Sturm counts and bisection for a disordered Si–Ge chain: limits and scaling

Conventions. H is a real symmetric n×n matrix and S a real symmetric positive definite one. The levels s_1 ≤ … ≤ s_n are the eigenvalues of Hu = sSu, and the count ν(s) is the number of levels strictly below the shift s. The inertia of a symmetric matrix is the triple of the numbers of its positive, negative and zero eigenvalues. Arithmetic is taken to be free of rounding, and each addition, subtraction, multiplication or division is one operation. ⌈x⌉ is the smallest integer not less than x, and ⟨…⟩ is an average over random mass sequences.

Problem 1. Obtain ν(s) without computing a level.

Solution. First take S = I and H tridiagonal, with diagonal entries a_i and nonzero off-diagonal entries b_i. Write H − sI = LDLᵀ, where D = diag(q_1, …, q_n) and L is lower bidiagonal with ones on its diagonal. The off-diagonal entries give L_(i+1,i) = b_i/q_i, and the diagonal entries then give the pivots

q_1 = a_1 − s,  q_i = a_i − s − b_(i−1)²/q_(i−1).  (1)

Suppose that no pivot vanishes. By Sylvester's law, a symmetric A and BABᵀ have the same inertia for any invertible B. Hence D has as many negative entries as H − sI has negative eigenvalues s_j − s:

ν(s) = number of negative q_i.  (2)

The leading principal minors of H − sI are p_i = q_1⋯q_i, so (2) also counts the sign changes in the Sturm sequence 1, p_1, …, p_n.

Differentiating (1) gives dq_i/ds = −1 + (b_(i−1)/q_(i−1))² dq_(i−1)/ds, which is at most −1 by induction. A pivot that vanishes at s is therefore positive just below s. Since ν is continuous from the left, a zero pivot is counted as positive and its successor as −∞.

For general S use the Cholesky factorisation S = CCᵀ:

H − sS = C(C⁻¹HC⁻ᵀ − sI)Cᵀ.

The eigenvalues of C⁻¹HC⁻ᵀ are the generalised levels, so H − sS has ν(s) negative eigenvalues. If H and S are both tridiagonal, (2) holds with

q_i = H_ii − sS_ii − (H_(i,i−1) − sS_(i,i−1))²/q_(i−1),  (3)

the last term being absent for i = 1. The factor C need not be formed.

Problem 2. Find the cost of bisection and its crossovers for a dense matrix.

Solution. Level j lies in a bracket [s_lo, s_hi) if ν(s_lo) < j ≤ ν(s_hi). Count at the midpoint. If the count is at least j, the midpoint replaces s_hi; otherwise it replaces s_lo. Each such pass halves the bracket, so reducing a width W to a tolerance τ < W takes

k = ⌈log₂(W/τ)⌉  (4)

passes, whatever the distance to the neighbouring levels. With the b_i² stored, (1) needs two subtractions and one division per site. To leading order a pass costs 3n operations, and J levels, each started from the full bracket, cost 3nkJ.

Now let H be dense and S = I. An elimination step with a nonzero pivot updates one triangle of a trailing h×h block in h² operations to leading order. Summing over h gives n³/3 per count. A Householder step on the same block needs a matrix–vector product and a symmetric rank-two update, 2h² operations each. Orthogonal reduction to tridiagonal form, which preserves the levels, thus costs 4n³/3. At leading order it is cheaper than repeated dense elimination beyond four shifts. Bisecting all levels afterwards costs 3kn². The two leading costs are equal at n = 9k/4, and the reduction dominates for larger n.

Problem 3. Reduce the mass chain to dimensionless form.

Solution. The model has n masses m_i between fixed walls, u_0 = u_(n+1) = 0, joined by nearest-neighbour springs of one assumed stiffness κ. Each site is Ge with probability f and Si with probability 1 − f, independently of the others. A mode of angular frequency ω obeys

κ(2u_i − u_(i−1) − u_(i+1)) = m_i ω² u_i.

The four quantities κ, m_Si, m_Ge and ω involve two dimensions, mass and time, and so form two dimensionless groups:

s = m_Si ω²/κ,  r = m_Ge/m_Si > 1.

H then has 2 on its diagonal and −1 beside it, and S = diag(μ_i) with μ_i = 1 for Si and r for Ge. Equation (3) becomes

q_i = 2 − μ_i s − 1/q_(i−1),  1/q_0 = 0.  (5)

Since μ_i > 0, the rule for a zero pivot carries over. Comparison with the equation of motion shows that q_i = u_(i+1)/u_i for the solution started at the left wall. The integrated phonon density per atom is N = ν/n, and ⟨N⟩ depends on the four numbers s, r, f and n.

The form uᵀHu = Σ(u_(i+1) − u_i)² lies strictly between 0 and 4uᵀu for u ≠ 0, and uᵀSu ≥ uᵀu. All levels therefore lie in 0 < s < 4, and W = 4.

Replacing one Si by Ge subtracts (r − 1)s from one diagonal entry of H − sS. By eigenvalue interlacing for a rank-one change, the count rises by 0 or 1. For a chain with n_Ge and n_Si atoms of the two kinds, repeated substitution gives

ν_Si ≤ ν ≤ ν_Si + n_Ge,  ν_Ge − n_Si ≤ ν ≤ ν_Ge,  (6)

where ν_Si and ν_Ge belong to the pure chains. Thus ⟨N⟩ differs from the pure Si value by at most f and from the pure Ge value by at most 1 − f.

Frequencies are quoted as wavenumbers w = ω/(2πc), with c the speed of light, so that w = w_0√s/2, where w_0 corresponds to s = 4. The masses are 28.085 amu and 72.63 amu, giving r = 2.59. We fix κ by assuming that w_0 equals the compiled TO wavenumber of Si, 517 cm⁻¹ (Ioffe Institute, 300 K). Then κ = m_Si(πcw_0)² = 111 N/m, and all frequencies below are those of this model. The "long chain" has n = 10000 and f = 0.5.

Problem 4. Find the low- and high-frequency limits of a uniform chain.

Solution. Let all μ_i = μ, and inside the band put μs = 4 sin²(θ/2) with 0 < θ < π. Then 2 − μs = 2 cos θ, and the addition theorem shows that (5) is solved by

q_i = sin((i + 1)θ)/sin(iθ).

The sequence sin θ, …, sin((n + 1)θ) changes sign once for each multiple of π that its argument passes. Hence

ν = ⌈(n + 1)θ/π⌉ − 1,

and the levels lie at θ_j = jπ/(n + 1). It follows that |N − θ/π| < 1/n. With z = w/w_max and the band top w_max = w_0/√μ, the infinite chain has

N = θ/π = (2/π) arcsin z.  (7)

Expanding at the two ends, with η = 1 − z, gives

N = (2z/π)(1 + z²/6 + …) for z ≪ 1,
1 − N = (2/π)√(2η)(1 + η/12 + …) for η ≪ 1.

The two relative corrections are equal when 2z² = 1 − z. The crossover from the linear law to the square-root edge is thus at z = 1/2, where N = 1/3. A finite chain has a further crossover at its lowest level, z = sin(π/(2n + 2)), below which the count is zero.

Above the band put μs = 2 + 2 cosh γ with γ > 0. Then

q_i = −sinh((i + 1)γ)/sinh(iγ).  (8)

Every pivot is negative, so N = 1. The pivots tend to −e^γ for iγ ≫ 1 and to −(i + 1)/i for γ → 0. The pure Ge band ends at w_0/√r = 321 cm⁻¹.

Problem 5. Find the effect of weak disorder and the limit of the lowest levels.

Solution. Write μ_i = μ_av(1 + ξ_i), with

μ_av = 1 + f(r − 1),  ⟨ξ_i⟩ = 0,  σ² = ⟨ξ_i²⟩ = f(1 − f)(r − 1)²/μ_av².

The uniform chain of mean mass has levels s_j⁰ = (4/μ_av) sin²(θ_j/2) and normalised modes v_i = √(2/(n + 1)) sin(iθ_j). The Rayleigh quotient uᵀHu/uᵀSu is stationary at a mode, so to first order in the ξ_i

Δs_j/s_j⁰ = −Σ ξ_i v_i².

The mean shift vanishes at this order. For 2j ≠ n + 1, the identity sin⁴x = 3/8 − (cos 2x)/2 + (cos 4x)/8 gives Σv_i⁴ = 3/(2n + 2). Independence of the sites then yields

rms(Δs_j/s_j⁰) = σ√(3/(2n + 2)).

A shift in s corresponds to Δθ = tan(θ/2) Δs/s, and the level spacing in θ is π/(n + 1). The first-order rms displacement, in units of the spacing, is therefore

ρ = (σ/π) tan(θ/2) √(3(n + 1)/2).  (9)

Define the crossover θ_c by ρ = 1:

tan(θ_c/2) = (π/σ)√(2/(3n + 3)).

For σ√n ≪ 1 the angle θ_c approaches π, and ρ is small except near the band top. For σ√n ≫ 1 the crossover frequency falls as 1/(σ√n), and the number of mean-mass levels below it is about (2/σ)√(2(n + 1)/3).

The long chain has μ_av = 1.79 and σ = 0.442. Its mean-mass band ends at 386 cm⁻¹. The first-order crossover lies at 22.4 cm⁻¹, near level number 369.

For the lowest levels there is a bound valid at any contrast. Let G = H⁻¹ and X = diag(ξ_i). The numbers 1/(μ_av s_j) are the eigenvalues of G^(1/2)(I + X)G^(1/2). By Weyl's inequality each differs from 1/(μ_av s_j⁰) by at most the Frobenius norm of G^(1/2)XG^(1/2), whose square is tr(GXGX). Column i of G is linear on either side of site i and vanishes at the walls, which gives G_ii = i(n + 1 − i)/(n + 1). Hence

⟨tr(GXGX)⟩ = σ² ΣG_ii² = σ²((n + 1)⁴ − 1)/(30(n + 1)).

Using μ_av s_j⁰ ≤ θ_j², we obtain

rms(s_j⁰/s_j − 1) ≤ σπ²j²/√(30(n + 1)).  (10)

At fixed j the right side vanishes as n → ∞. The lowest levels thus approach those of the mean-mass chain, s_j ≈ θ_j²/μ_av, for any r and f. In the long chain the lowest mean-mass level is at 0.0606 cm⁻¹, and the bound (10) for it is 0.80 %.

Problem 6. Treat one Si atom in a Ge chain at small and large mass contrast.

Solution. Put the Si atom in the middle, with ℓ Ge atoms on each side, so that n = 2ℓ + 1. Take s above the Ge band, rs = 2 + 2 cosh γ. Eliminate from both walls towards the centre; this reordered elimination is again a congruence. The 2ℓ Ge pivots are given by (8) and are negative. The last pivot is

Q = 2 − s − 2/q_ℓ.

One level lies above s if Q > 0, and none if Q < 0.

At the Ge band edge, s = 4/r and q_ℓ = −(ℓ + 1)/ℓ, so Q = 4[1 − 1/r − 1/(n + 1)]. A level therefore lies above the band if and only if

n(r − 1) > 1.  (11)

For ℓγ ≫ 1 the condition Q = 0 reads s = 2(1 + e^(−γ)). Dividing rs = e^γ(1 + e^(−γ))² by this relation gives 2r = e^γ + 1, so that

γ = ln(2r − 1),  s_loc = 4r/(2r − 1).  (12)

Because the pivots are amplitude ratios, the mode alternates in sign and decays by e^(−γ) per site away from the Si atom.

For small contrast ε = r − 1 ≪ 1,

s_loc/(4/r) = 1 + ε² − 2ε³ + …,  γ = 2ε − 2ε² + ….

The level leaves the band edge quadratically. The threshold (11) is the point at which the decay length 1/γ ≈ 1/(2ε) equals half the chain length.

For large contrast r ≫ 1,

s_loc = 2 + 1/r + 1/(2r²) + ….

The leading term is the level of one Si atom between fixed walls, and the corrections come from the motion of its Ge neighbours. The crossover between a wide mode and a mode concentrated on one site is set by γ = 1, that is r = (1 + e)/2 = 1.86. The Si–Ge ratio lies on the large-contrast side, with a decay length of 0.700 sites and a local mode at 407 cm⁻¹.

Problem 7. Find ⟨N⟩ at s = 2 for any composition, given r ≥ 2.

Solution. At s = 2 the recurrence (5) consists of two maps:

Si: q → −1/q,  Ge: q → 2 − 2r − 1/q.

Let the first atom be Ge. By the substitution rule of Problem 3, imposing this changes ν by at most one. The first pivot is 2 − 2r ≤ −2.

Suppose that a Ge pivot has a value q ≤ −1. In a run of Si atoms following it, the pivots alternate between −1/q, which lies in (0, 1], and q itself. The next Ge atom thus receives either a pivot at most −1, and returns at most 3 − 2r, or a positive pivot, and returns less than 2 − 2r. Both results are at most −1 for r ≥ 2. By induction all Ge pivots are negative, and the positive pivots are those of the first, third, fifth, … atoms of each Si run.

Put g = 1 − f. Far from the left wall, a site is atom number t of a Si run with probability fg^t. For f > 0 the sum over odd t is fg/(1 − g²) = g/(1 + g). As n → ∞,

⟨N⟩ = 1/(2 − f) at s = 2.  (13)

This value is independent of r, so the large-contrast limit is reached already at r = 2. For r < 2 the pure Ge chain has N = (2/π) arcsin√(r/2) < 1 by (7), in conflict with (13) at f = 1. Hence r = 2 is the smallest ratio for which (13) holds at all compositions.

The two dilute regimes are

⟨N⟩ = 1/2 + f/4 + f²/8 + … for f ≪ 1,
⟨N⟩ = 1 − g + g² − … for g ≪ 1.

The first starts from the pure Si value given by (7). In the second, the term −g represents one level above s = 2 for each isolated Si atom, in agreement with s_loc > 2. The term g² corrects for adjacent Si pairs, which supply one such level instead of two. The linear approximations 1/2 + f/4 and 1 − g cross at f = 2/3.

In the model, s = 2 corresponds to 366 cm⁻¹. At f = 0.5, equation (13) gives ⟨N⟩ = 0.667. The mean-mass chain has the larger value (2/π) arcsin√(μ_av/2) = 0.792, so the replacement justified by (10) for the lowest levels does not extend to this frequency.

The Ge fraction f runs from pure Si to pure Ge in the plot, which compares (13) with its two linear approximations and with the mean-mass chain, at s = 2, r = 2.59 and n → ∞. Each line touches the exact curve at its own dilute end and lies below it elsewhere, and the two cross at f = 2/3. The mean-mass count is too high at every mixed composition and reaches 1 already at f = 1/(r − 1) = 0.63, whereas the disordered chain keeps levels above s = 2 for every f < 1.

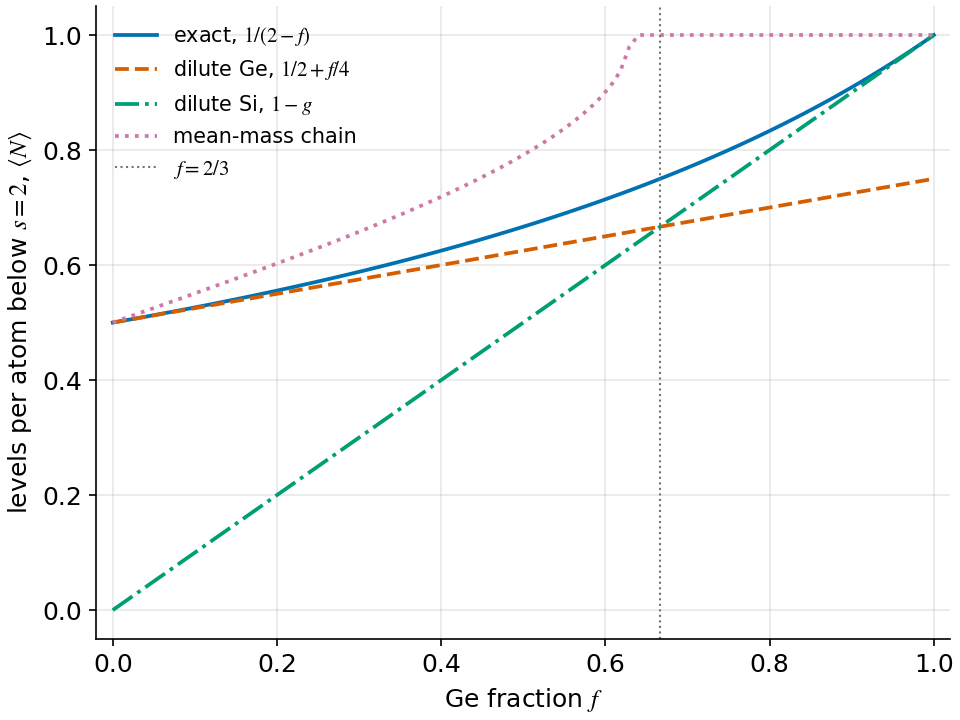

Problem 8. Bisect for the sixth level of the chain Ge Si Si Si Ge Ge Si Ge.

Solution. Start from [0, 4). At the first two midpoints, (5) gives the pivots

s = 2: −3.17, 0.315, −3.17, 0.315, −6.34, −3.01, 0.332, −6.19

s = 3: −5.76, −0.826, 0.210, −5.76, −5.58, −5.58, −0.821, −4.54

In the first row the positive pivots are at sites 2, 4 and 7, as the rule of Problem 7 requires. The first five passes are:

Pass 1: s = 2, ν = 5, new bracket [2, 4)
Pass 2: s = 3, ν = 7, new bracket [2, 3)
Pass 3: s = 5/2, ν = 7, new bracket [2, 5/2)
Pass 4: s = 9/4, ν = 5, new bracket [9/4, 5/2)
Pass 5: s = 19/8, ν = 6, new bracket [9/4, 19/8)

The counts at the ends of the last bracket differ by one, so the sixth level is isolated. For τ = 10⁻⁶, equation (4) requires 22 passes, which end with the bracket [2.2600927, 2.2600937). Direct diagonalisation gives s_6 = 2.2600931, inside this bracket, or 389 cm⁻¹.

Problem 9. Find how the work for the long chain scales with length and tolerance.

Solution. If the two values of 2 − μ_i s are formed once per shift, a pass of (5) costs 2n operations to leading order. The integrated density at P chosen frequencies then costs 2nP, and no tolerance enters because each count is an integer given by (2). Bisecting every level from the full bracket costs 2n²k. The crossover is at P = nk. For the long chain, P = 500 frequencies take 1.0 × 10⁷ operations, while all levels to the tolerance of Problem 8 take 4.4 × 10⁹.

That tolerance exceeds the lowest mean-mass level, s_1⁰ = 5.50 × 10⁻⁸, so resolving this level calls for a relative criterion. Since ω is proportional to √s, a small relative frequency width χ corresponds to τ = 2χs_j. Equation (4) with W = 4 becomes

k = ⌈log₂(1/χ) + log₂(2/s_j)⌉.  (14)

The first term is the cost of precision and the second the cost of reaching the scale of the level. They are equal at s_j = 2χ. Well above this crossover the precision term dominates. For the lowest levels, (10) allows s_j ≈ θ_j²/μ_av, and the second term becomes

2 log₂((n + 1)/j) + log₂(2μ_av/π²).

Each doubling of a long chain therefore adds two passes, and the cost of the lowest level at fixed relative precision grows as n log n.

For χ = 10⁻⁴ the crossover lies at 3.66 cm⁻¹. Equation (14) gives 14 passes for a level at s = 2 and 39 passes for a level at s_1⁰.